# Edge-thick profile from silylene between wafers: limits and scaling

## Model and premises

Two parallel, coaxial wafers of radius $W$ face each other across a free gap $H$. Silylene, SiH$_2$, has concentration $c(r)$ in the gap.

- Steady state, no gas flow in the gap, dilute silylene with constant diffusivity $D$.
- Uniform gas-phase source $G$ (molecules per volume and time).
- Both walls consume silylene with flux $kc$ per wall area; each molecule deposits one Si atom.
- $c$ is uniform across the gap, which requires $B\equiv kH/(2D)\ll1$.
- $c(W)=c_e$, and $c$ is regular at $r=0$.
- Silane itself adds a uniform growth rate $R_s$. Phosphine lowers $R_s$ and leaves $D,k,G,c_e$ unchanged.

A ring of width $dr$ has volume $2\pi rH\,dr$ and wall area $4\pi r\,dr$. Its balance, divided by the volume, is

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{dc}{dr}\right)+G-\frac{2k}{H}c=0 .$$

The constant solution is $c_p=GH/(2k)$. The deviation $c-c_p$ obeys the modified Bessel equation of order zero, so

$$c(r)=c_p+(c_e-c_p)\frac{I_0(\phi r/W)}{I_0(\phi)},\qquad \phi^2=\frac{2kW^2}{DH}.$$

With $n$ the atomic density of silicon in the film, the growth rate is $R(r)=R_s+kc(r)/n$. Since $I_0$ increases with its argument, the film is edge-thick when $c_e>c_p$ and centre-thick when $c_e<c_p$.

## Dimensional analysis

The quantities $c,r,W,H,D,k,G,c_e$ contain three dimensions: number, length, time. Eight minus three gives five groups:

$$u=\frac{c}{c_e},\quad x=\frac rW,\quad \phi,\quad \gamma=\frac{c_p}{c_e}=\frac{GH}{2kc_e},\quad B .$$

Averaging across the gap removes $B$:

$$u=\gamma+(1-\gamma)q(x),\qquad q(x)=\frac{I_0(\phi x)}{I_0(\phi)} .$$

In this equation $k$ and $H$ enter through $k/H$. The product

$$g\equiv\gamma\phi^2=\frac{GW^2}{Dc_e}$$

contains neither. The decay length is $L=W/\phi=\sqrt{DH/(2k)}$.

## Small and large $\phi$

**Small $\phi$, fixed $\gamma$** (small $W$ at fixed $L$, or large $D$). Insert $I_0(z)=1+z^2/4+z^4/64+\dots$:

$$1-q=\frac{\phi^2}{4}(1-x^2)\left[1-\frac{\phi^2}{16}(3-x^2)+\dots\right].$$

The profile is a shallow parabola.

**Large $\phi$.** Use $I_0(z)\simeq e^z(2\pi z)^{-1/2}[1+1/(8z)]$. At fixed $s=(W-r)/L$,

$$q=e^{-s}\left[1+\frac{s}{2\phi}+O(\phi^{-2})\right],\qquad q(0)\simeq\sqrt{2\pi\phi}\,e^{-\phi}\left(1-\frac1{8\phi}\right).$$

The excess is confined to an edge ring of width of order $L$. The correction in $s$ comes from the cylindrical geometry.

As $\phi$ grows, the profile changes from a shallow bowl across the whole wafer to a layer at the edge, and $q$ at the centre falls almost to zero. The curves show the full $q(x)=I_0(\phi x)/I_0(\phi)$, with $\phi$ held at 1, 2, 4 and 8.

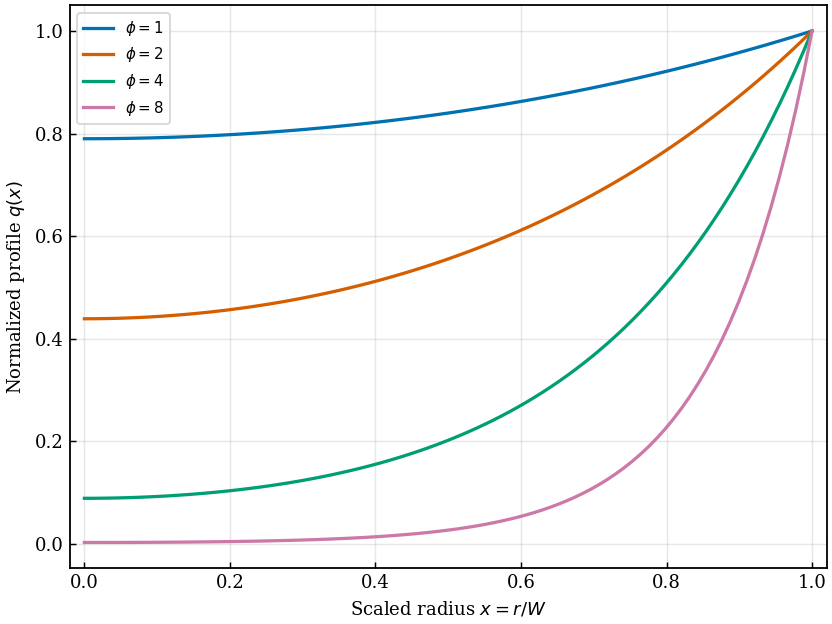

**Wafer mean.** Integration over the area gives

$$\langle q\rangle=\frac{2I_1(\phi)}{\phi I_0(\phi)}\simeq
\begin{cases}1-\phi^2/8,&\phi\ll1\\ (2/\phi)[1-1/(2\phi)],&\phi\gg1.\end{cases}$$

**Crossover.** The small-$\phi$ central depletion $\phi^2/4$ meets its large-$\phi$ value 1 at $\phi=2$. There the full formula gives $1-q(0)=$ 0.561. In terms of single parameters, the others being fixed:

$$W_\times=2L,\quad k_\times=\frac{2DH}{W^2},\quad D_\times=\frac{kW^2}{2H},\quad H_\times=\frac{kW^2}{2D}.$$

## Small and large $k/H$

Here $g$ stays fixed, so $\gamma=g/\phi^2$ changes together with $\phi$. For small $k/H$, substitution into the parabolic expansion gives

$$u=1+\frac{1-x^2}{4}\left\{g-\phi^2\left[1+\frac{g(3-x^2)}{16}\right]+\dots\right\}.$$

Weak wall consumption therefore gives a *centre-thick* film if $G>0$: silylene made in the gap must diffuse out. For large $k/H$, $\gamma$ falls as $\phi^{-2}$, and the edge layer $e^{-s}[1+s/(2\phi)]$ remains through order $1/\phi$.

## Small and large source or edge concentration

The profile is linear in $G$ and $c_e$, so both limits follow with their full corrections:

$$\frac{c}{c_e}=q+\gamma(1-q)\quad(\gamma\ll1),\qquad
\frac{c}{c_p}=1-q+\frac q\gamma\quad(\gamma\gg1).$$

The crossover $\gamma=1$ lies at $G_\times=2kc_e/H$, or at $c_e=GH/(2k)$. There $c$ is flat for every $\phi$.

## Surface rate and phosphine

Let $R_0=kc(0)/n$ and $\Delta R=k[c_e-c(0)]/n$. The relative edge excess is

$$N=\frac{R(W)-R(0)}{R(0)}=\frac{\Delta R}{R_s+R_0}.$$

$$N\simeq\frac{\Delta R}{R_s}\left(1-\frac{R_0}{R_s}\right)\ (R_s\gg R_0),\qquad
N\simeq\frac{\Delta R}{R_0}\left(1-\frac{R_s}{R_0}\right)\ (R_s\ll R_0).$$

The crossover is $R_s=R_0$. Suppressing $R_s$ leaves the absolute difference $\Delta R$ unchanged and magnifies the relative nonuniformity, up to the ceiling $\Delta R/R_0$.

## Finite cross-gap resistance

Let $z$ be measured from the midplane. The source-free diffusion equation has solutions $\cos(2\beta z/H)\,I_0(2\beta r/H)$. The wall condition $-D\,\partial c/\partial z=kc$ at $z=H/2$ gives

$$\beta\tan\beta=B .$$

Expansion of the lowest root gives $\beta^2=B(1-B/3+\dots)$. The slowest radial decay then has

$$\phi_1^2=\frac{4\beta^2W^2}{H^2}=\phi^2\left(1-\frac B3+\dots\right).$$

Because $\phi^2=4B(W/H)^2$, the averaged model has an edge-layer regime in the window $2\ll\phi\ll2W/H$, which requires $H\ll W$.

## Numbers: 200 mm wafers at 10 mm pitch

An assumed wafer thickness of 0.7 mm leaves $H=$ 9.30 mm. The same gas fills every gap, with these assumed model parameters:

- $D=$ 0.3 m²/s and $k=$ 10 m/s
- $c_e=$ 5 × 10¹⁰ cm⁻³ and $G=$ 2 × 10¹³ cm⁻³ s⁻¹
- $n=$ 5 × 10²² cm⁻³
- $R_s=$ 0.2 nm/s without phosphine and 0.02 nm/s with it

| Quantity | Model value |
|---|---|
| $\phi$ | 8.47 |
| $L$ | 11.8 mm |
| $\gamma$ | 0.186 |
| $B$ | 0.155 |
| $\phi_1$ from the lowest root | 8.25 |
| $2W/H$ | 21.5 |
| $c(0)$ | 9.36 × 10⁹ cm⁻³ |
| $R_0$ | 0.00187 nm/s |
| $\Delta R$ | 0.00813 nm/s |
| $N$ without phosphine | 4.03 % |
| $N$ with phosphine | 37.2 % |

The model stack has $2<\phi<2W/H$ and $\gamma<1$: it lies on the edge-layer side of the crossover and is edge-thick. Phosphine multiplies $N$ by 9.23, while $R_s$ falls by a factor of 10. The first factor is smaller because $R_0$ remains in the denominator.

The crossovers from this point are

- $W_\times=$ 23.6 mm
- $k_\times=$ 0.558 m/s
- $D_\times=$ 5.38 m²/s
- $G_\times=$ 1.08 × 10¹⁴ cm⁻³ s⁻¹
- $R_s=R_0=$ 0.00187 nm/s

The formal gap crossover is $H_\times=$ 167 mm. There $B=$ 2.78, which violates $B\ll1$; widening the gap at fixed $k$ and $D$ thus leaves the averaged model before $\phi=2$ is reached.